# Body factor of a fully depleted film from its channel centroid

## Problem

An n-channel, undoped silicon-on-insulator body lies between a front gate and a back gate.

| Quantity | Value |
|---|---|
| front oxide thickness $t_{ox}$ | 1 nm |
| film thickness $t_{si}$ | 7 nm |
| buried oxide thickness $t_{box}$ | 20 nm |
| electron centroid at threshold, from the front interface, $x_c$ | 5 nm |
| temperature $T$ | 300 K |
| relative permittivity of the film, $\varepsilon_{si}$ (assumed) | 12 |
| relative permittivity of both oxides, $\varepsilon_{ox}$ (assumed) | 4 |

The body factor is $r=-dV_T/dV_B$, with $V_T$ the front-gate threshold and $V_B$ the back-gate voltage.

1. Derive $r$ in terms of $x_c$ and evaluate it.
2. Compare it with the value for a flat potential in the film.
3. Find the forward back bias that puts the centroid at the stated depth, and the threshold lowering it causes. Count both from the flat-film threshold.

**Conventions and premises**

- Depth $x$ runs from the front interface ($x=0$) to the buried oxide ($x=t_{si}$).
- $V_G$ and $V_B$ are relative to the source, each less its constant flat-band voltage. Forward back bias means a raised $V_B$.
- The problem is one-dimensional. The oxides and their interfaces carry no charge, and electron charge is left out of Poisson's equation.
- Electrons follow Boltzmann statistics with a uniform prefactor: $n=n_0e^{\phi/V_t}$, $V_t=k_BT/q$.
- Threshold is a fixed electron sheet density $N_T$.

## Solution

### Potential in the film

No charge: the displacement is the same in all three layers. An oxide therefore drops as much voltage as a silicon layer thicker by the factor $\varepsilon_{si}/\varepsilon_{ox}$. Define

$$a=\frac{\varepsilon_{si}}{\varepsilon_{ox}}t_{ox},\qquad b=\frac{\varepsilon_{si}}{\varepsilon_{ox}}t_{box},\qquad L=a+t_{si}+b .$$

The potential is linear across the equivalent length $L$:

$$\phi(x)=\frac{(b+t_{si}-x)\,V_G+(a+x)\,V_B}{L}.$$

### Threshold condition

At threshold $V_G=V_T$ and

$$\int_0^{t_{si}} n_0e^{\phi(x)/V_t}\,dx=N_T .$$

Change $V_B$ by $\delta V_B$ and let $V_T$ follow. To first order the sheet density stays fixed if

$$\int_0^{t_{si}} n(x)\,\delta\phi(x)\,dx=0 .$$

Since $\delta\phi$ is linear in $x$, this weighted integral equals $N_T\,\delta\phi(x_c)$, where

$$x_c=\frac{1}{N_T}\int_0^{t_{si}}x\,n(x)\,dx .$$

Hence $\delta\phi(x_c)=0$: the potential profile pivots about the present centroid. Written out,

$$(b+t_{si}-x_c)\,\delta V_T+(a+x_c)\,\delta V_B=0,$$

$$\boxed{\,r=\frac{a+x_c}{b+t_{si}-x_c}\,}$$

This is the local slope at the given bias. The derivation lets the electron distribution shift with $V_B$.

### 1. Value of the body factor

- $a$ = (12/4) × 1 nm = 3 nm
- $b$ = (12/4) × 20 nm = 60 nm
- $a+x_c$ = 8 nm
- $b+t_{si}-x_c$ = 62 nm

The lengths cancel in the ratio:

**$r$ = 0.129**, or 129 mV of threshold lowering per volt of back bias, as a local slope.

### 2. Comparison with the flat film

For $V_G=V_B$ the potential is flat, the density is uniform and $x_c=t_{si}/2$ = 3.50 nm. Then

$r_0$ = (6.50 nm)/(63.5 nm) = 0.102.

The ratio is $r/r_0$ = 1.26. The shift towards the buried oxide raises the numerator and lowers the denominator.

The direction of the shift follows from the potential slope $g=d\phi/dx=(V_B-V_T)/L$:

- Along the threshold line, $dg/dV_B=(1+r)/L$.
- Differentiating the Boltzmann average gives $dx_c/dg=\sigma^2/V_t$, with $\sigma^2$ the variance of electron depth.
- From the boxed formula, $dr/dx_c=L/(b+t_{si}-x_c)^2$.

With $1+r=L/(b+t_{si}-x_c)$, the product is

$$\frac{dr}{dV_B}=\frac{\sigma^2L}{V_t\,(b+t_{si}-x_c)^3}>0 .$$

So $r$ grows as forward back bias draws the channel towards the buried oxide.

### 3. Back bias and threshold lowering

Let $u=g\,t_{si}/V_t$. The density varies as $e^{ux/t_{si}}$, so

$$\frac{x_c}{t_{si}}=\frac{1}{1-e^{-u}}-\frac1u .$$

For $x_c/t_{si}$ = (5 nm)/(7 nm) = 0.714, the numerical root is $u$ = 2.92. With $V_t$ = 25.9 mV and $L$ = 70 nm,

$$V_B-V_T=gL=\frac{uV_tL}{t_{si}},$$

which gives $V_B-V_T$ = 0.754 V.

Let $\phi_0$ be the flat-film threshold potential, where $V_B=V_T=\phi_0$. Equal sheet density in the flat and tilted cases requires

$$t_{si}e^{\phi_0/V_t}=t_{si}e^{\phi(0)/V_t}\,\frac{e^u-1}{u}.$$

The front oxide gives $\phi(0)=V_T+ga$. Therefore

$$V_T-\phi_0=-V_t\left[\frac{ua}{t_{si}}+\ln\frac{e^u-1}{u}\right].$$

- Threshold change: $V_T-\phi_0$ = −78.6 mV.
- Forward back bias from the flat-film point: $V_B-\phi_0$ = 0.754 V + (−0.0786 V) = **0.675 V**.
- Threshold lowering: **78.6 mV**.

### Check

The mean slope over this bias interval is

(78.6 mV)/(675 mV) = 0.116.

It lies between $r_0$ = 0.102 and $r$ = 0.129, as a body factor that rises with $V_B$ requires.

The body factor climbs from close to the flat-film value $r_0$ as forward back bias increases, and the climb slackens at the larger biases. The curve shows the local slope $r$ against $V_B-\phi_0$ for $t_{ox}$ = 1 nm, $t_{si}$ = 7 nm, $t_{box}$ = 20 nm and $T$ = 300 K. It reaches $r$ = 0.129 at the vertical line, where the centroid lies 5 nm from the front interface.

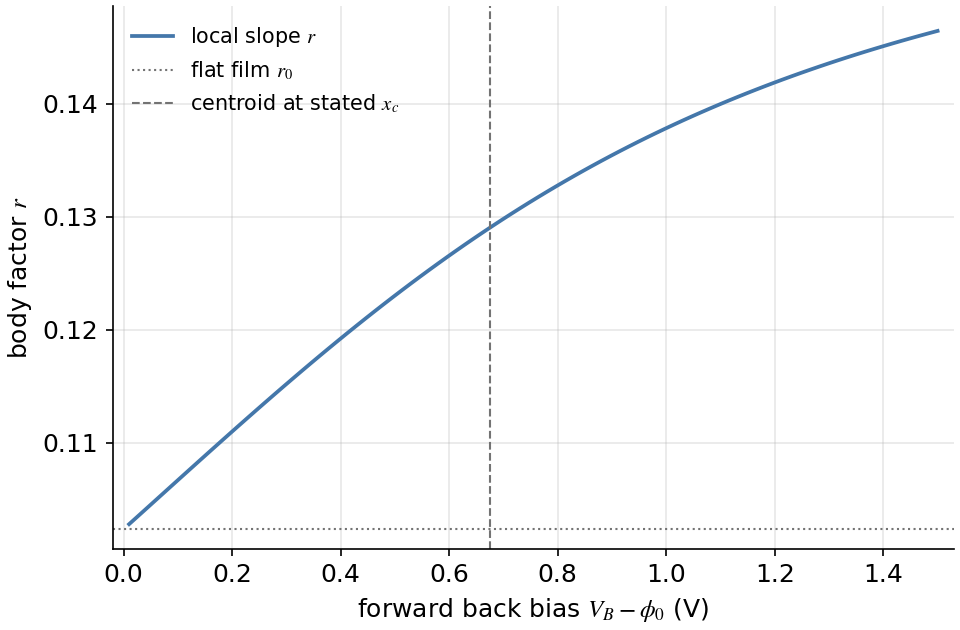

**Result:** for this model body, with the centroid 5 nm from the front interface, $r$ = 0.129.